# Margin comments on blocked channels in a LiMnPO₄ nanorod

## Problem

A model nanorod of composition LiMnPO₄ has a square cross-section of side 30 nm and a length of 300 nm. Its lithium sites form straight, parallel channels with an assumed site spacing of 0.3 nm, one channel site per formula unit. Each channel site is independently blocked with an assumed probability $p=$ 0.01. A block is an Mn ion that has changed places with a Li ion. Both ions stay where they are, so the exchange leaves the mass of the rod unchanged.

Lithium moves along its channel, cannot pass a block and cannot change channels. Both channel ends are open, and extraction continues until every reachable Li ion has left, each with one electron. The atomic masses are Li 6.94 amu, Mn 54.938 amu, P 30.974 amu and O 15.999 amu.

(a) Find the mean fraction $f$ of channel sites that can be emptied, for $N$ sites per channel, and its form for small $p$.

(b) Find the mean specific capacity if the channels run across the rod, from one side face to the opposite one, and if they run along its axis.

(c) From the small-$p$ form, find the channel length at which $f=$ 0.8.

## Solution, comment by comment

> "A site is reachable if the way out is free."

**Which sites must be free?** Number the sites $i=1,\dots,N$ and write $q=1-p$. Site $i$ is emptied through the left end if sites $1$ to $i$ are all free. The site itself is included, because a blocked site holds no extractable lithium. The probability is $q^i$. Through the right end, sites $i$ to $N$ must be free, with probability $q^{N+1-i}$.

> "Add the two ends and subtract the overlap."

**Why is the overlap $q^N$ and not the product?** The two events share site $i$, so they are not independent. Both occur if the whole channel is free, which has probability $q^N$. The product $q^{N+1}$ would count site $i$ twice. Hence

$$P_i=q^i+q^{N+1-i}-q^N .$$

> "Average over the sites."

**What is divided by what?** The denominator is all $N$ sites, blocked ones included, so that $f$ multiplies the capacity of a rod without blocks. The first two terms give the same geometric sum, $\sum_{i=1}^N q^i=q(1-q^N)/p$, and therefore

$$f=\frac1N\sum_{i=1}^N P_i=\frac{2q(1-q^N)}{pN}-q^N .$$

**A check by hand.** Take $N=3$. With no block, 3 sites are reachable. With one block, at any of 3 places, 2 are reachable. With two blocks, the remaining site is reachable in two arrangements and trapped in the third. The mean number is

$$3q^3+6pq^2+2p^2q=2q+2q^2-q^3,$$

which equals $3f$ from the formula.

> "For small $p$, replace $q^N$ by an exponential."

**What is held fixed?** Let $p\to0$ at fixed $x=pN$, the mean number of blocks per channel. Since $\ln(1-p)=-p-p^2/2-\dots$,

$$q^N=e^{-x}\left(1-\frac{xp}{2}+\dots\right).$$

The leading term of $f$ is

$$g(x)=\frac{2(1-e^{-x})}{x}-e^{-x},$$

and the next order gives

$$f=g(x)-p\left[g(x)-\frac{x e^{-x}}{2}\right]+\dots$$

For $x\to0$ the bracket tends to 1: the correction $-p$ is the loss of the blocked sites themselves.

> "Few blocks cost little."

**Why is there no term linear in $x$?** Expansion gives $g=1-x^2/6+\dots$. A single block leaves each side connected to its own open end, so it traps nothing. Two blocks trap the stretch between them. For small $x$, two blocks occur with probability $x^2/2$, and two random points on a unit length are on average

$$\int_0^1\!\!\int_0^1|u-v|\,du\,dv=\frac13$$

apart. The product of the two is the loss $x^2/6$.

> "Long channels give $2/(pN)$."

**Where does the 2 come from?** For $N\to\infty$ at fixed $p$, each end contributes a mean run of $\sum_{i\ge1}q^i=q/p$ free sites. Two ends give $2q/p$ reachable sites per channel, whatever its length. Division by $N$ gives $f\to2q/(pN)$, which becomes $2/(pN)$ for small $p$.

"Long channels give $2/(pN)$" is the step drawn here, with the small-$p$ form $g(x)$ and its limit $2/x$ plotted against $x=pN$ on logarithmic axes. With few blocks $g$ stays close to 1, while $2/x$ lies far above it and exceeds 1 for $x<2$. With many blocks $g$ bends down and merges with the straight line $2/x$.

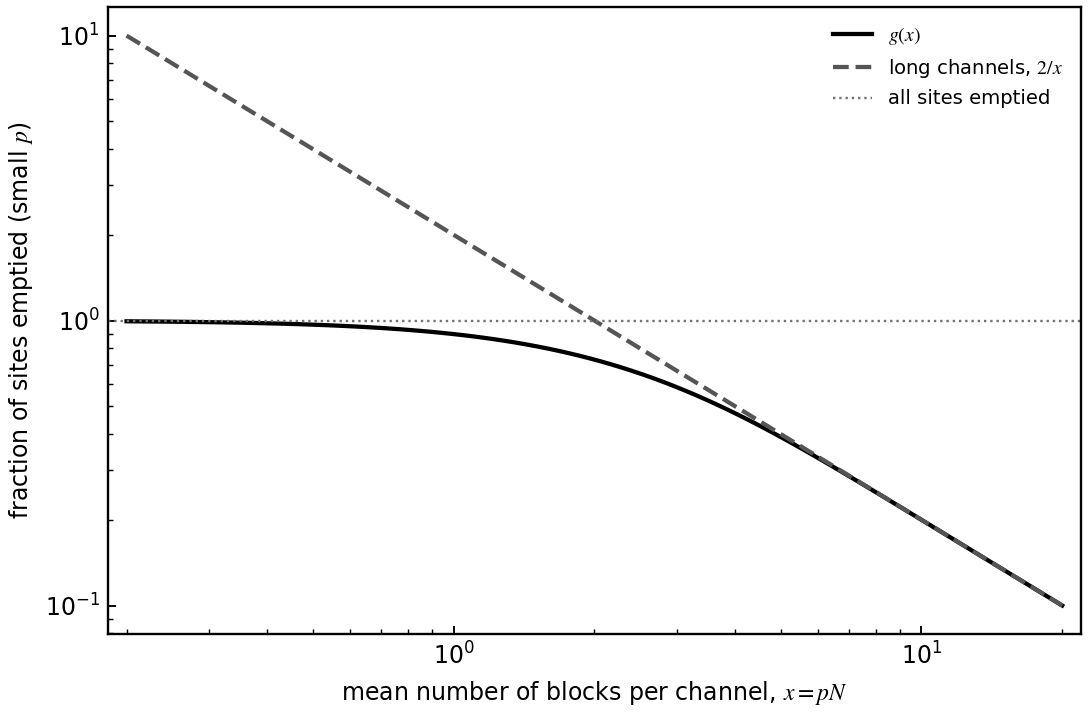

> "Insert the numbers."

**Sites per channel.** Across the rod,

$N=$ 30 nm / 0.3 nm = 100, so $x=$ 1.00.

Along the axis,

$N=$ 300 nm / 0.3 nm = 1000, so $x=$ 10.0.

**Capacity without blocks.** One formula unit has the mass $m=$ 156.85 amu = 2.605 × 10⁻²² g and releases one elementary charge $e=$ 1.602 × 10⁻¹⁹ C. With 1 mA h = 3.60 C,

$Q_0=e/m=$ 615 C/g = 171 mA h/g.

**Capacity with blocks.** The mean of a sum is the sum of the means, so the mean capacity of the rod is $Q=fQ_0$. Here $f$ is the finite-$N$ formula.

| Channels | $f$ | $g(x)$ | $2/x$ | $Q$ in mA h/g |
|---|---|---|---|---|
| across the rod | 0.889 | 0.896 | 2.00 | 152 |
| along the axis | 0.198 | 0.200 | 0.200 | 33.8 |

**Reading the table.** For the channels across the rod, $2/x$ exceeds 1 and cannot be a fraction of sites; the full $g(x)$ is needed. The mean number of reachable sites per channel, $Nf$, is 88.9 across the rod and 198 along the axis. The axial channel is 10 times as long, but its reachable number is larger by a factor of 2.23.

> "Solve $g(x)=f$ for the length."

**Is there one solution?** Differentiation gives

$$g'(x)=-\frac{2e^{-x}}{x^2}\left(e^x-1-x-\frac{x^2}{2}\right).$$

The bracket is the rest of the exponential series and is positive for $x>0$. So $g$ falls steadily from 1 towards 0 and takes each value between them once. For $g=$ 0.8 the numerical root is $x=$ 1.57. With spacing $a$, the channel length is

$\ell=Na=xa/p=$ 1.57 × 0.3 nm / 0.01 = 47.2 nm.

At fixed $x$, the length $\ell$ is proportional to $1/p$: half the block probability allows twice the channel length at the same $g$.

## Results

(a) $f=2q(1-q^N)/(pN)-q^N$ with $q=1-p$; for $p\to0$ at fixed $pN$,

$$f\to\frac{2(1-e^{-pN})}{pN}-e^{-pN}.$$

(b) The model rod delivers on average 152 mA h/g with channels across it and 33.8 mA h/g with channels along its axis.

(c) The small-$p$ form reaches 0.8 at a channel length of 47.2 nm.